## Appendix: Freezing time of a bottom-cooled ingot

An ingot freezes upward from the inner face of a flat crucible base. The coordinate $z$ points upward from that face, the solid fills $0<z<s(t)$, and $s(0)=0$. Heat flows along $z$ alone, and the flux $q$ is counted positive downward. The melt is uniform at the melting temperature $T_m$, so it conducts no heat to the front. The cooling plate is held at $T_c<T_m$, and $\Delta T=T_m-T_c$. The solid has constant density $\rho$ and conductivity $k$; $L$ is the latent heat per mass. The crucible base stores no heat. Problems 1 to 4 also neglect the heat stored in the solid (quasi-steady conduction); Problem 5 restores it.

### Problem 1. Flux through the solid and the crucible

The crucible base has thickness $d$ and conductivity $k_w$. Its outer face meets the plate through a contact conductance $h_g$ (flux per temperature difference). Find the flux when the solid has thickness $s$, and the temperature $T_0$ at the bottom of the solid.

**Solution.** Without heat storage, the same flux crosses each layer. The temperature drops are $qs/k$ in the solid, $qd/k_w$ in the base and $q/h_g$ at the contact. Their sum is $\Delta T$. With

$$\frac1h=\frac{d}{k_w}+\frac1{h_g}$$

this gives

$$q(s)=\frac{\Delta T}{1/h+s/k}.$$

Subtracting the drop in the solid from $T_m$ yields

$$T_0=T_m-\frac{qs}{k}=T_m-\Delta T\,\frac{s}{s+\ell},\qquad \ell=\frac kh .$$

The length $\ell$ is the thickness of solid whose resistance equals that of base and contact together.

### Problem 2. Speed of the front

Find $\dot s=ds/dt$ as a function of $s$.

**Solution.** When the front advances by $ds$, a mass $\rho\,ds$ per area freezes and releases the heat $\rho L\,ds$. The melt supplies no further heat, and the solid carries the released heat down:

$$\rho L\,\dot s=q(s)\quad\Rightarrow\quad \dot s=\frac{\Delta T}{\rho L\,(1/h+s/k)}=\frac{k\,\Delta T}{\rho L\,(s+\ell)} .$$

Here $\rho$ is the density of the solid, because $s$ measures solid thickness. The initial speed is finite, $\dot s(0)=h\Delta T/(\rho L)$, and the speed falls as $s$ grows.

### Problem 3. Time to freeze to height $H$

Integrate the front equation from $s=0$ to $s=H$.

**Solution.** Separating the variables,

$$t_0(H)=\frac{\rho L}{\Delta T}\int_0^H\left(\frac1h+\frac sk\right)ds ,$$

and therefore

$$\boxed{\,t_0(H)=\frac{\rho L}{T_m-T_c}\left(\frac Hh+\frac{H^2}{2k}\right)}$$

The first term is the time spent against the resistance of base and contact, the second the time spent against that of the solid. Their ratio is $2\ell/H$, so the first term is larger when $H<2\ell$.

### Problem 4. Position of the front and the half-height time

Find $s(t)$, and the fraction of the freezing time that has passed when the front is at $H/2$.

**Solution.** Replacing $H$ by $s$ in the boxed result gives the quadratic equation $s^2+2\ell s=2k\Delta T\,t/(\rho L)$. Its non-negative root is

$$s(t)=-\ell+\sqrt{\ell^2+\frac{2k\,\Delta T\,t}{\rho L}} .$$

Since $t_0(s)$ is proportional to $s(s+2\ell)$,

$$\frac{t_0(H/2)}{t_0(H)}=\frac{H+4\ell}{4(H+2\ell)} .$$

The fraction tends to $1/4$ for $\ell\ll H$ and to $1/2$ for $\ell\gg H$. In the second limit the front moves at constant speed.

### Problem 5. Bounds that include the heat stored in the solid

Let the solid have a constant specific heat $c$. Show that the freezing time $t$ then lies between $t_0$ and $t_0+\delta$, and find $\delta$.

**Solution.** Let $\theta(z,t)=T_m-T$. In the solid $\rho c\,\theta_t=k\,\theta_{zz}$, where subscripts denote derivatives. The boundary conditions are

$$\theta(s,t)=0,\qquad -\ell\,\theta_z(0,t)=\Delta T-\theta(0,t),\qquad \rho L\,\dot s=-k\,\theta_z(s,t).$$

*An integral identity.* Multiply the heat equation by $z+\ell$ and integrate over the solid. Two integrations by parts and the first two boundary conditions give

$$\int_0^s(z+\ell)\,\theta_{zz}\,dz=\Delta T+(s+\ell)\,\theta_z(s,t).$$

Because $\theta$ vanishes at the front, the time derivative can be taken outside the integral of $(z+\ell)\theta_t$. With the third condition,

$$\frac{d}{dt}\int_0^s\rho c\,(z+\ell)\,\theta\,dz=k\,\Delta T-\rho L\,(s+\ell)\,\dot s .$$

Integrating from the start until $s=H$ and dividing by $k\Delta T$,

$$t=t_0(H)+\frac{\rho c}{k\,\Delta T}\int_0^H(z+\ell)\,\theta\,dz .$$

*Lower bound.* By the minimum principle for the heat equation, a negative minimum of $\theta$ would have to lie at $z=0$, since $\theta=0$ at the front and at the start. There the second boundary condition would give $\theta_z<0$, hence still lower values just above, a contradiction. So $\theta\ge0$ and $t\ge t_0$. It also follows that $\theta_z(s,t)\le0$ and $\dot s\ge0$.

*Upper bound.* The quasi-steady profile for the same $s(t)$ is $\theta_q=\Delta T\,(s-z)/(s+\ell)$. The difference $w=\theta_q-\theta$ obeys

$$w_t-\frac{k}{\rho c}\,w_{zz}=\Delta T\,\dot s\,\frac{z+\ell}{(s+\ell)^2}\ge0,\qquad w(s,t)=0,\qquad \ell\,w_z(0,t)=w(0,t),$$

and it starts from zero. A negative minimum would again have to lie at $z=0$, where $w_z=w/\ell<0$ contradicts it. Hence $\theta\le\theta_q$. Inserting $\theta_q$ at $s=H$ into the identity gives

$$t_0\le t\le t_0+\delta,\qquad \delta=\frac{\rho c}{k}\int_0^H\frac{(z+\ell)(H-z)}{H+\ell}\,dz=\frac{\rho c\,H^2(H+3\ell)}{6k\,(H+\ell)} .$$

Relative to the quasi-steady time,

$$\frac{\delta}{t_0}=\frac{c\,\Delta T}{L}\;\frac{H(H+3\ell)}{3(H+\ell)(H+2\ell)} .$$

### Problem 6. A laboratory ingot on a gas-cooled plate

A model silicon ingot is to freeze to a height of 5 cm. Gas flow holds the plate at 1100 K, and the crucible base is 10 mm thick. The model constants are assumed:

| Assumed quantity | Value |
|---|---|
| melting temperature $T_m$ | 1700 K |
| density of the solid $\rho$ | 2300 kg/m³ |
| latent heat $L$ | 1.8 × 10⁶ J/kg |
| conductivity of the solid $k$ | 25 W/(m K) |
| specific heat of the solid $c$ | 1000 J/(kg K) |
| conductivity of the base $k_w$ | 4 W/(m K) |
| contact conductance $h_g$ | 400 W/(m² K) |

Find the freezing time, its two parts, the course of the front, and the bounds of Problem 5.

**Solution.** Problem 1 gives $h=$ 200 W/(m² K) and $\ell=$ 12.5 cm. The temperature difference is 600 K. The two terms of the boxed result are

- base and contact: $\rho LH/(h\Delta T)=$ 1725 s,
- solid: $\rho LH^2/(2k\Delta T)=$ 345 s.

Their sum is the quasi-steady freezing time, $t_0=$ 2070 s, or 34.5 min. The resistance of base and contact accounts for the larger part, in accord with $H<2\ell$.

The ingot height $H$ is varied in the plot of the quasi-steady freezing time $t_0$ and its two terms, with the plate held at 1100 K, the base 10 mm thick and the model constants as in the table. The two terms are equal at $H=2\ell=$ 25 cm. Below this height the term of base and contact is the larger one, and above it the term of the solid, so the growth of $t_0$ passes from linear to quadratic in $H$.

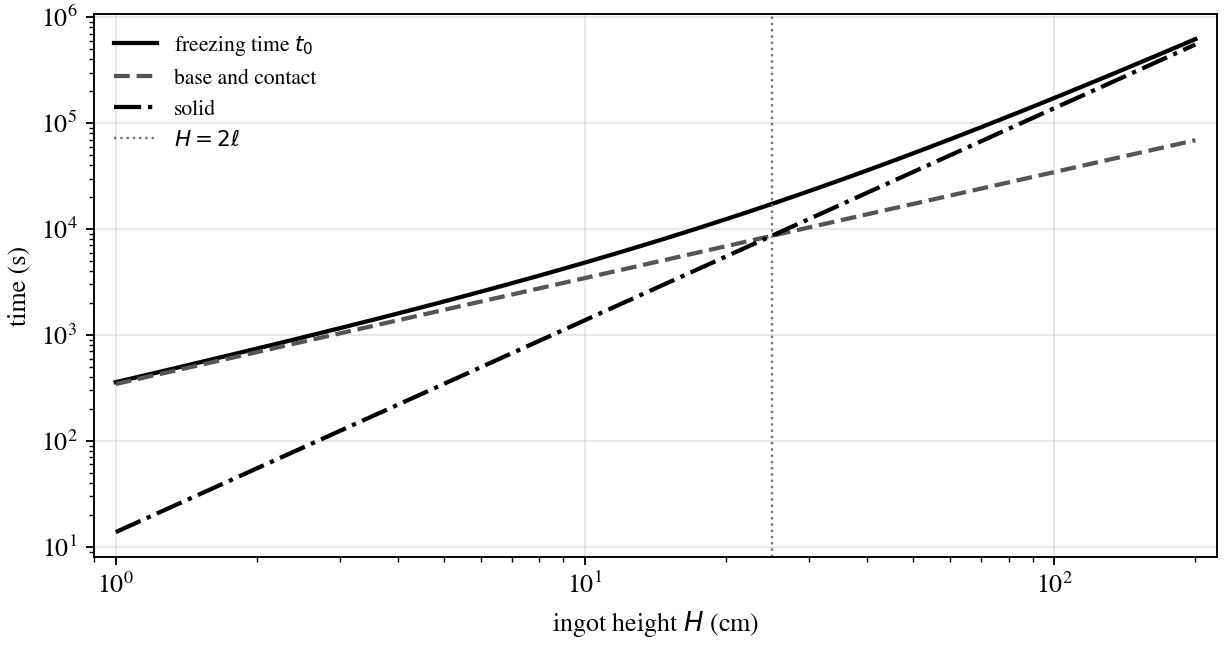

Problems 1 to 3 also give the course of the front:

| Front position | Time (s) | Speed (mm/s) | Bottom temperature $T_0$ (K) |
|---|---|---|---|
| $s=0$ | 0 | 0.0290 | 1700 |
| $s=H/2$ | 949 | 0.0242 | 1600 |
| $s=H$ | 2070 | 0.0207 | 1529 |

The front reaches half height after a fraction 0.458 of the freezing time.

For the stored heat, $\delta=$ 93.1 s. With the specific heat included, the freezing time of the model ingot therefore lies between 2070 s and 2163 s. The quasi-steady formula underestimates it by at most a fraction 0.0450 of $t_0$.